**Comment 1. What a bond integral is, and why its sign means something.**
Take two like atoms, one at the origin and one at $\mathbf d$, each with a spherical potential $v(r)<0$ that tends to zero at large $r$. With $T$ the kinetic energy, the pair has the Hamiltonian

$$H_{\mathbf d}=T+W_{\mathbf d},\qquad W_{\mathbf d}(\mathbf r)=v(|\mathbf r|)+v(|\mathbf r-\mathbf d|).$$

The orbitals are real eigenfunctions of the single atom, $(T+v)\varphi_a=\varepsilon_a\varphi_a$. Orbital $a$ has angular momentum $l$ and orbital $b$ has $l'$. Spin is left out.

The bare integral of $H_{\mathbf d}$ contains a part proportional to the overlap $S_{ab}(\mathbf d)=\int\varphi_a(\mathbf r)\,\varphi_b(\mathbf r-\mathbf d)\,d^3r$. If the zero of energy moves by $c$, the bare integral moves by $cS_{ab}$, so its sign would depend on that choice. The convention here removes this part:

$$E_{a,b}(\mathbf d)=\int\varphi_a(\mathbf r)\,\big[H_{\mathbf d}-\tfrac12(\varepsilon_a+\varepsilon_b)\big]\,\varphi_b(\mathbf r-\mathbf d)\,d^3r .$$

A shift $c$ now cancels. The first orbital sits at the origin, the second at $\mathbf d$, and both refer to the same fixed axes.

**Comment 2. Where the attractive potential enters.**
Let $T$ and the second atom's potential act on $\varphi_b$. The bare integral becomes

$$\varepsilon_bS_{ab}+\int\varphi_a(\mathbf r)\,v(|\mathbf r|)\,\varphi_b(\mathbf r-\mathbf d)\,d^3r .$$

Since $T$ is Hermitian, it can instead act to the left, together with the first atom's potential. The same integral is then

$$\varepsilon_aS_{ab}+\int\varphi_a(\mathbf r)\,v(|\mathbf r-\mathbf d|)\,\varphi_b(\mathbf r-\mathbf d)\,d^3r .$$

Half the sum of the two forms, less the overlap term of the convention, leaves

$$E_{a,b}(\mathbf d)=\tfrac12\int\varphi_a(\mathbf r)\,W_{\mathbf d}(\mathbf r)\,\varphi_b(\mathbf r-\mathbf d)\,d^3r .$$

The kinetic energy has dropped out, and $W_{\mathbf d}$ is negative everywhere.

**Comment 3. "Reversing the bond gives $(-1)^{l+l'}$."**
Write the integral for $-\mathbf d$ and substitute $\mathbf r\to-\mathbf r$. Three things happen:

- $\varphi_a(-\mathbf r)=(-1)^l\varphi_a(\mathbf r)$.
- $\varphi_b(-\mathbf r+\mathbf d)=\varphi_b(-(\mathbf r-\mathbf d))=(-1)^{l'}\varphi_b(\mathbf r-\mathbf d)$.
- $W_{-\mathbf d}(-\mathbf r)=v(|\mathbf r|)+v(|\mathbf r-\mathbf d|)=W_{\mathbf d}(\mathbf r)$.

Hence

$$E_{a,b}(-\mathbf d)=(-1)^{l+l'}E_{a,b}(\mathbf d).$$

The orbitals keep their places in the order: $a$ stays at the origin, and the partner $b$ moves to the opposite side.

**Comment 4. "Exchanging the orbitals gives the same factor."**
Exchange puts $b$ at the origin and $a$ at $\mathbf d$. Substitute $\mathbf r\to\mathbf r+\mathbf d$:

$$E_{b,a}(\mathbf d)=\tfrac12\int\varphi_b(\mathbf r+\mathbf d)\,W_{\mathbf d}(\mathbf r+\mathbf d)\,\varphi_a(\mathbf r)\,d^3r .$$

Here $W_{\mathbf d}(\mathbf r+\mathbf d)=v(|\mathbf r+\mathbf d|)+v(|\mathbf r|)=W_{-\mathbf d}(\mathbf r)$, because the atoms are alike. The right side is therefore $E_{a,b}(-\mathbf d)$, and Comment 3 gives

$$E_{b,a}(\mathbf d)=E_{a,b}(-\mathbf d)=(-1)^{l+l'}E_{a,b}(\mathbf d).$$

Now put $\mathbf d=d\,\hat{\mathbf z}$ with $d>0$. Orbitals with different azimuthal functions give zero, since $W_{\mathbf d}$ does not depend on the azimuth $\phi$. For equal azimuthal functions, $\cos m\phi$ on both atoms or $\sin m\phi$ on both, call the integral $V_{ll'm}$, with $m=0,1,2$ written $\sigma,\pi,\delta$. Then

$$V_{l'lm}=(-1)^{l+l'}V_{ll'm}.$$

In particular $V_{ps\sigma}=-V_{sp\sigma}$. Both $p$ orbitals point along $+z$. In $V_{sp\sigma}$ the negative lobe faces the $s$ orbital, and in $V_{ps\sigma}$ the positive one does.

**Comment 5. "The signs follow from the lobes."**
Let $\theta$ be the polar angle at the first atom, measured from $+z$, and $\bar\theta$ the angle at the second atom, measured from $-z$. Both are small between the atoms. Take the polar factors $\Theta_{lm}$ proportional to associated Legendre functions, with signs chosen so that they are positive at small positive angle. They obey

$$\Theta_{l'm}(\pi-\bar\theta)=(-1)^{l'+m}\,\Theta_{l'm}(\bar\theta).$$

Call $F$ the region of facing lobes, where $\theta$ and $\bar\theta$ both lie below the first angular node of their orbital. Two premises are needed:

1. Both radial factors are positive in $F$.
2. $F$ contributes more to the integral, in magnitude, than the rest of space.

The azimuthal factors multiply to a square. The orbital product in $F$ thus has the sign $(-1)^{l'+m}$, and the attraction reverses it:

$$\operatorname{sgn}V_{ll'm}=-(-1)^{l'+m}.$$

| Integral | $l'$ | $m$ | Lobe product in $F$ | $V_{ll'm}$ |
|---|---|---|---|---|
| $ss\sigma$ | 0 | 0 | + | − |
| $sp\sigma$ | 1 | 0 | − | + |
| $pp\sigma$ | 1 | 0 | − | + |
| $pp\pi$ | 1 | 1 | + | − |
| $sd\sigma$ | 2 | 0 | + | − |
| $pd\sigma$ | 2 | 0 | + | − |
| $pd\pi$ | 2 | 1 | − | + |
| $dd\sigma$ | 2 | 0 | + | − |
| $dd\pi$ | 2 | 1 | − | + |
| $dd\delta$ | 2 | 2 | + | − |

The order of the letters matters. Replacing $l'$ by $l$ in the sign formula multiplies it by $(-1)^{l+l'}$, in agreement with Comment 4.

**Comment 6. For $sp\sigma$ the second premise can be proved.**
Let $\varphi_s$ be positive and decrease with distance, let $|v|$ not increase with distance, and let $\varphi_p$ be $z$ times a positive function of $r$. The region $F$ is then the half-space $z<d$.

Pair each point $\mathbf r$ of $F$ with its mirror image $\mathbf r^*$ in the plane $z=d$. The two points are equally far from the second atom, but $\mathbf r$ is nearer to the first. Hence $\varphi_s(\mathbf r)>\varphi_s(\mathbf r^*)$ and $|W_{\mathbf d}(\mathbf r)|\ge|W_{\mathbf d}(\mathbf r^*)|$. The $p$ orbital is negative at $\mathbf r$ and has the opposite value at $\mathbf r^*$. Together the two points contribute

$$|\varphi_p(\mathbf r-\mathbf d)|\,\big[\varphi_s(\mathbf r)|W_{\mathbf d}(\mathbf r)|-\varphi_s(\mathbf r^*)|W_{\mathbf d}(\mathbf r^*)|\big]>0$$

to the integrand. Integration over $F$ gives $V_{sp\sigma}>0$.

**Comment 7. From the bond axis to the crystal axes.**
Let $\mathbf n=\mathbf d/d$. A $p$ orbital transforms as a vector, so $p_x$ is $n_x$ times the $p$ orbital along $\mathbf n$, plus a part perpendicular to $\mathbf n$. The perpendicular part is odd under reflection in the plane that contains the bond and is normal to that part. The $s$ orbital and $W_{\mathbf d}$ are even, so this part gives zero:

$$E_{s,x}(\mathbf d)=n_xV_{sp\sigma},\qquad E_{x,s}(\mathbf d)=-n_xV_{sp\sigma}.$$

The factor $n_x$ changes sign with $\mathbf d$, as Comment 3 demands. Splitting both orbitals of a $p$–$p$ pair in the same way gives

$$E_{i,j}(\mathbf d)=n_in_j(V_{pp\sigma}-V_{pp\pi})+\delta_{ij}V_{pp\pi}.$$

**Comment 8. "The Bloch sum is a sine."**
Consider a lattice with one atom per cell. As a model premise, take an orthonormal basis of orbitals with on-site energies $\varepsilon_a$ and with $E_{a,b}(\mathbf d)$ as the elements between sites. For Bloch states with phase $e^{i\mathbf k\cdot\mathbf R}$ at site $\mathbf R$,

$$H_{ab}(\mathbf k)=\varepsilon_a\delta_{ab}+\sum_{\mathbf d\neq0}e^{i\mathbf k\cdot\mathbf d}E_{a,b}(\mathbf d).$$

With every $\mathbf d$ the lattice contains $-\mathbf d$. By Comment 3 such a pair contributes $E_{a,b}(\mathbf d)\,[e^{i\mathbf k\cdot\mathbf d}+(-1)^{l+l'}e^{-i\mathbf k\cdot\mathbf d}]$, which is

$$2E_{a,b}(\mathbf d)\cos\mathbf k\cdot\mathbf d\quad(l+l'\text{ even}),\qquad 2i\,E_{a,b}(\mathbf d)\sin\mathbf k\cdot\mathbf d\quad(l+l'\text{ odd}).$$

The factor $i$ does not spoil Hermiticity. By Comment 4, $E_{b,a}=-E_{a,b}$ for odd $l+l'$, so $H_{ba}(\mathbf k)=-H_{ab}(\mathbf k)$, and this is the complex conjugate of the imaginary $H_{ab}(\mathbf k)$.

**Comment 9. The eight neighbours of the body-centred cubic lattice.**
Let $a$ now denote the cube edge, and keep nearest neighbours alone. They lie at $\mathbf d=\tfrac a2(\eta_1,\eta_2,\eta_3)$ with each $\eta_i=\pm1$, so $n_x=\eta_1/\sqrt3$. The sum factorises. The $x$ factor is $\sum\eta_1e^{i\eta_1k_xa/2}=2i\sin(k_xa/2)$, and the other two are $2\cos(k_ya/2)$ and $2\cos(k_za/2)$:

$$H_{s,x}(\mathbf k)=\frac{8i}{\sqrt3}\,V_{sp\sigma}\sin\frac{k_xa}2\cos\frac{k_ya}2\cos\frac{k_za}2 .$$

At $\mathbf k=0$ the eight contributions cancel, and $s$ and $p$ do not mix.

**Comment 10. Numerical illustration: $s$–$p$ coupling in a model body-centred cubic crystal.**
Each atom carries one $s$ and three $p$ orbitals. The assumed parameters are $\varepsilon_s=$ −5 eV, $\varepsilon_p=$ −2 eV and $V_{sp\sigma}=$ 0.5 eV, the last one positive as Comment 6 requires. Choose $\mathbf k=(\pi/a,0,0)$.

The $s$–$s$ sum and the diagonal $p$–$p$ sums are proportional to $\cos(k_xa/2)=0$. The off-diagonal $p$–$p$ sums, and those between $s$ and $p_y$ or $p_z$, contain $\sin(k_ya/2)$ or $\sin(k_za/2)$ and vanish too. What remains is the coupling of $s$ to $p_x$, of magnitude

$$g=\frac{8V_{sp\sigma}}{\sqrt3},$$

which is 2.31 eV. The two-by-two block has the energies

$$E_\pm=\frac{\varepsilon_s+\varepsilon_p}2\pm\sqrt{\Big(\frac{\varepsilon_p-\varepsilon_s}2\Big)^2+g^2}.$$

They are $E_-=$ −6.25 eV and $E_+=$ −0.746 eV, a separation of 5.51 eV. The $p_y$ and $p_z$ levels stay at $\varepsilon_p$.

If the parity sign were dropped and all eight bonds entered with $+V_{sp\sigma}/\sqrt3$, the sine would become a cosine. The coupling would vanish at this $\mathbf k$, and the separation would be just $\varepsilon_p-\varepsilon_s=$ 3.00 eV. At $\mathbf k=0$, where the correct coupling is zero, the same error would produce a coupling of magnitude $g$.

The wave-vector component $k_x$ runs from $-\pi/a$ to $\pi/a$ in the plot of the $s$–$p_x$ coupling, with $k_y=k_z=0$ and $V_{sp\sigma}=$ 0.5 eV held fixed. The correct coupling, shown divided by $i$, is odd in $k_x$ and vanishes at the centre, while the one without the parity sign is even and largest there. At $k_x=\pm\pi/a$ the roles are reversed: the correct coupling reaches its full magnitude $g$ and the erroneous one is zero.

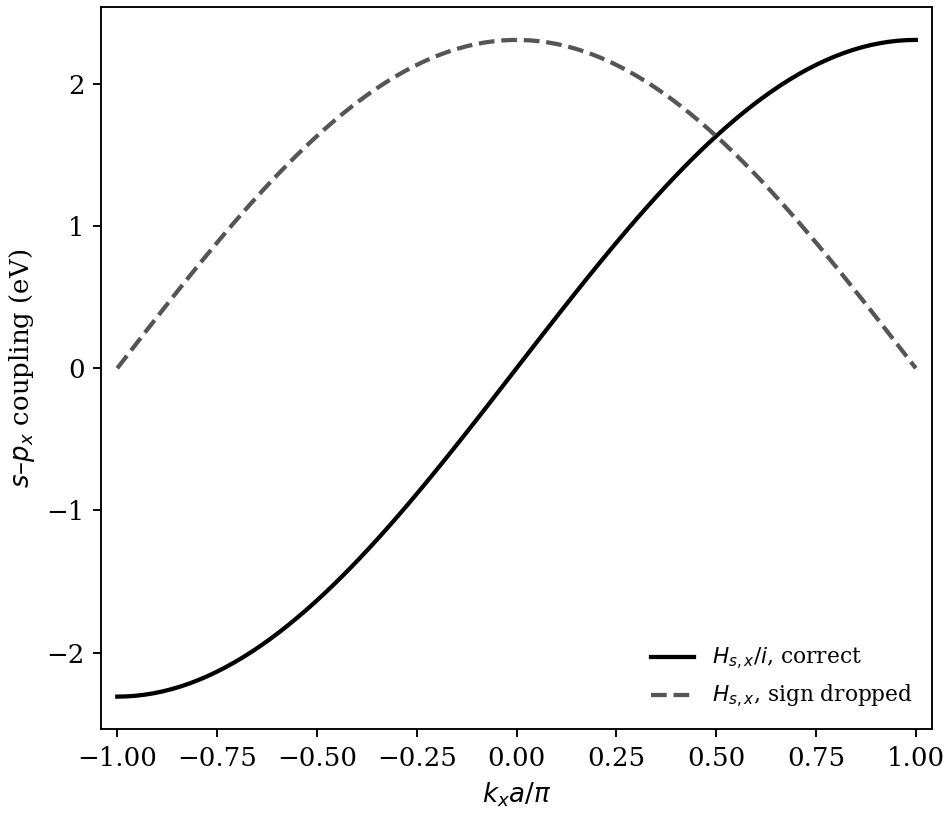

